## Branching of mobile carbon between oxygen and carbon traps

### Model and conventions

Interstitial carbon $\mathrm{C_i}$ diffuses through silicon until it meets an interstitial oxygen atom $\mathrm{O_i}$ or a substitutional carbon atom $\mathrm{C_s}$. The model treats both captures as irreversible:

$$
\mathrm{C_i}+\mathrm{O_i}\to \mathrm{C_iO_i},\qquad
\mathrm{C_i}+\mathrm{C_s}\to \mathrm{C_iC_s}.
$$

Irradiation supplies the mobile carbon. A self-interstitial $\mathrm{I}$ that escapes recombination displaces a substitutional carbon atom:

$$
\mathrm{I}+\mathrm{C_s}\to \mathrm{C_i}.
$$

Write $c=[\mathrm{C_i}]$, $O=[\mathrm{O_i}]$, $S=[\mathrm{C_s}]$, $A=[\mathrm{C_iO_i}]$ and $B=[\mathrm{C_iC_s}]$. All are numbers per volume, and a subscript 0 marks the value before irradiation. The crystal initially contains no $\mathrm{C_i}$ and no pairs. Let $N=\eta\Phi$ be the number of $\mathrm{C_i}$ created per volume by the fluence $\Phi$, with a constant yield $\eta$ as long as $\mathrm{C_s}$ remains.

The fluence comes in many small steps. After each step the crystal is stored until all $\mathrm{C_i}$ has been captured. Other reactions of the pairs and of the self-interstitials are left out, and so at first is the capture of vacancies by oxygen.

The example is a wafer of magnetic Czochralski detector silicon with $O_0=$ 4 × 10¹⁷ cm$^{-3}$ and $S_0=$ 10¹⁶ cm$^{-3}$, irradiated to $\Phi=$ 8 × 10¹⁵ cm$^{-2}$. The model uses these assumed parameters:

- yield $\eta=$ 1 cm$^{-1}$
- capture radii $R_O=$ 0.3 nm and $R_C=$ 0.9 nm
- diffusivity $D=$ 10⁻¹⁵ cm$^2$ s$^{-1}$ of $\mathrm{C_i}$ at the storage temperature

Hence $N=$ 8.00 × 10¹⁵ cm$^{-3}$. The results below belong to this model.

### Capture after one small step

Take dilute, immobile traps that absorb at radius $R$. Around one trap, the steady diffusion profile that tends to $c$ far away is $c(1-R/x)$, where $x$ is the distance from its centre. The inward current is

$$
4\pi R^2D\left.\frac{d}{dx}\left[c\left(1-\frac{R}{x}\right)\right]\right|_{x=R}=4\pi DRc .
$$

Summing over both kinds of trap gives, after the beam is off,

$$
\frac{dc}{dt}=-\frac{c}{\tau},\qquad
\frac1\tau=4\pi D\,(R_OO+R_CS). \tag{1}
$$

For an infinitesimal step the trap densities in (1) are constant during the decay. Integrating each capture rate over the exponential decay gives the fractions of the step that end at oxygen and at carbon:

$$
f_O=\frac{R_OO}{R_OO+R_CS},\qquad
f_C=\frac{R_CS}{R_OO+R_CS}. \tag{2}
$$

The pairs formed in this step therefore have the ratio

$$
\rho=\frac{dA}{dB}=\frac{R_OO}{R_CS}. \tag{3}
$$

### A wrong attempt

**The following argument is wrong.** It tries to find the pair concentrations after the whole fluence.

*Step W1.* Each newly created $\mathrm{C_i}$ ends in one of the two pairs, so $dA=f_O\,dN$ and $dB=f_C\,dN$.

*Step W2.* The totals follow by integration:

$$
A=\int_0^N f_O\,dN',\qquad B=\int_0^N f_C\,dN'.
$$

*Step W3.* The trap densities keep their initial values, so the fractions come out of the integrals:

$$
A=f_O(O_0,S_0)\,N,\qquad B=f_C(O_0,S_0)\,N.
$$

*Step W4.* The accumulated ratio is then independent of fluence:

$$
\frac{A}{B}=\frac{R_OO_0}{R_CS_0}.
$$

For the wafer this gives $A=$ 7.44 × 10¹⁵ cm$^{-3}$, $B=$ 5.58 × 10¹⁴ cm$^{-3}$ and the wrong ratio $A/B=$ 13.3.

### The symptom

Count the carbon atoms. A $\mathrm{C_iO_i}$ pair contains one and a $\mathrm{C_iC_s}$ pair contains two. With the constant $S=S_0$ of the attempt, the total is

$$
S_0+A+2B=S_0+(1+f_C)N.
$$

This exceeds the initial carbon content $S_0$ for every positive $N$. In the wafer the attempt ends with 1.86 × 10¹⁶ carbon atoms per cm$^3$, an excess of 85.6 % over the number present at the start. Irradiation in this model moves carbon between sites and creates none.

### The faulty line

The fault is step W3. Steps W1 and W2 hold, because (2) applies to each infinitesimal step with the densities of that moment. Those densities change as the dose grows. Creating a $\mathrm{C_i}$ removes one $\mathrm{C_s}$, and forming a $\mathrm{C_iC_s}$ pair removes another. Forming a $\mathrm{C_iO_i}$ pair removes one $\mathrm{O_i}$. Hence

$$
\frac{dS}{dN}=-(1+f_C),\qquad \frac{dO}{dN}=-f_O. \tag{4}
$$

The effect on the branching follows from (3) and (4). With $r=R_C/R_O$,

$$
\frac{d\ln\rho}{dN}=-\frac{f_O}{O}+\frac{1+f_C}{S}
=\frac{O+(2r-1)S}{S\,(O+rS)}. \tag{5}
$$

For $r>1/2$ the right-hand side is positive, so $\rho$ rises with dose. Its inverse at the start is the dose scale

$$
N_*=\frac{S_0\,(O_0+rS_0)}{O_0+(2r-1)S_0}.
$$

For $rS_0\ll O_0$ this tends to $S_0$. The constant-trap step therefore needs $N\ll S_0$ in that limit; the weaker condition $N\ll O_0$ does not suffice.

### The mended derivation

Integrating the balances in (4) with $dA+dB=dN$ gives

$$
O=O_0-A,\qquad S=S_0-A-2B,\qquad N=A+B. \tag{6}
$$

Dividing the two rates in (4) eliminates the dose:

$$
\frac{dS}{dO}=\frac{1+f_C}{f_O}=1+\frac{2rS}{O}. \tag{7}
$$

This equation is linear in $S$. Its homogeneous solution is proportional to $O^{2r}$, and for $r\ne1/2$ a particular solution is $-O/(2r-1)$. The condition $S=S_0$ at $O=O_0$ fixes the remaining constant. With $u=O/O_0$, $s_0=S_0/O_0$ and $m=2r-1$,

$$
\frac{S}{O_0}=\frac{u}{m}\left[(1+ms_0)\,u^m-1\right]. \tag{8}
$$

From (6), $2N=S_0+A-S$. The oxygen fraction $u$ left after the dose $N$ therefore solves

$$
1-u-\frac{u}{m}\left[(1+ms_0)u^m-1\right]=\frac{2N}{O_0}-s_0. \tag{9}
$$

As $u$ falls, $A$ rises and $S$ falls, so the left-hand side rises and the root is unique. The pair concentrations are

$$
A=O_0(1-u),\qquad B=N-A. \tag{10}
$$

Substitutional carbon runs out when (8) vanishes, at $u_e=(1+ms_0)^{-1/m}$. The solution holds up to the dose

$$
N_e=\tfrac12\left[S_0+O_0(1-u_e)\right].
$$

In the wafer $N_e=$ 9.66 × 10¹⁵ cm$^{-3}$, which is larger than the applied $N$.

### Size of the error

Solving (9) for the wafer gives $u=$ 0.9808. The two calculations compare as follows.

| Quantity after irradiation | Wrong attempt | Mended result |
|---|---:|---:|
| $[\mathrm{C_iO_i}]$ in cm$^{-3}$ | 7.44 × 10¹⁵ | 7.67 × 10¹⁵ |
| $[\mathrm{C_iC_s}]$ in cm$^{-3}$ | 5.58 × 10¹⁴ | 3.33 × 10¹⁴ |
| $[\mathrm{C_s}]$ in cm$^{-3}$ | 10¹⁶ | 1.67 × 10¹⁵ |
| Total carbon in cm$^{-3}$ | 1.86 × 10¹⁶ | 1.00 × 10¹⁶ |
| Accumulated ratio $A/B$ | 13.3 | 23.0 |

The attempt overstates $[\mathrm{C_iC_s}]$ by 67.5 % and understates $[\mathrm{C_iO_i}]$ by 2.93 %. The correct accumulated ratio is 1.73 times the wrong one.

Inserting the final densities into (3) does not give the accumulated ratio either. It gives $\rho=$ 78.5, which describes the pairs formed in the next small step. Since $dA=\rho\,dB$, the accumulated ratio is an average over the pairs already formed:

$$
\frac{A}{B}=\frac1B\int_0^B\rho\,dB'.
$$

With $\rho$ rising, this average lies between the initial and final values of $\rho$.

The lifetime reacts differently. Equation (1) gives $\tau=$ 6170 s before irradiation and 6680 s at the final trap densities, a rise of 8.22 %. Oxygen supplies most of the capture rate in this wafer, so losing carbon traps changes the sum in (1) far less than it changes the ratio in (3). The steady profile behind (1) requires times long compared with $R^2/D$. For the larger radius this time is 8.10 s, less than one hundredth of $\tau$.

The average also gives the dose at which the error begins to matter. To first order, $\rho=\rho_0(1+N/N_*)$ and $B$ is proportional to $N$, so

$$
\frac AB\simeq\rho_0\left(1+\frac{N}{2N_*}\right). \tag{11}
$$

For a relative change of 1 % in the accumulated ratio, (11) gives $N=$ 1.91 × 10¹⁴ cm$^{-3}$, or a fluence of 1.91 × 10¹⁴ cm$^{-2}$.

The plot below shows the accumulated ratio $A/B$, its first-order form (11) and the ratio $\rho$ for the next small step against fluence, with $O_0=$ 4 × 10¹⁷ cm$^{-3}$, $S_0=$ 10¹⁶ cm$^{-3}$, $\eta=$ 1 cm$^{-1}$ and $r=$ 3 held fixed. All three start near the constant-trap value and rise away from it, $\rho$ most steeply. Equation (11) follows $A/B$ at low fluence and falls below it towards the end of the irradiation.

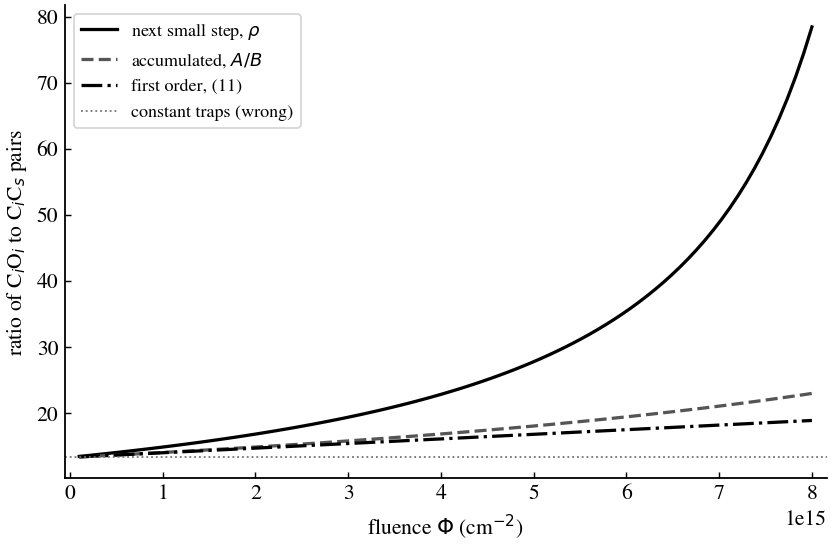

### Oxygen taken by vacancies

Suppose now that vacancies also capture oxygen, at most one $\mathrm{O_i}$ for each $\mathrm{C_i}$ created. If they have taken $V$ oxygen atoms per volume, the branching equation becomes

$$
\frac{dB}{dN}=\frac{rS}{O+rS},\qquad
S=S_0-N-B,\qquad O=O_0-N+B-V.
$$

At fixed $N$ and $B$, the right-hand side increases with $V$. By the comparison theorem for first-order differential equations, a larger $V$ throughout the irradiation gives a larger final $B$ and a smaller $A/B$. At every stage $V$ lies between zero and the final dose $N$. Removing that whole final amount before irradiation starts, by replacing $O_0$ with $O_0-N$ in (8)–(10), therefore gives a lower bound on the ratio.

The accumulated ratio in the wafer then lies between 22.6 and 23.0. Both bounds exceed the 13.3 of the wrong attempt, so vacancy capture within this limit does not rescue the constant-trap step.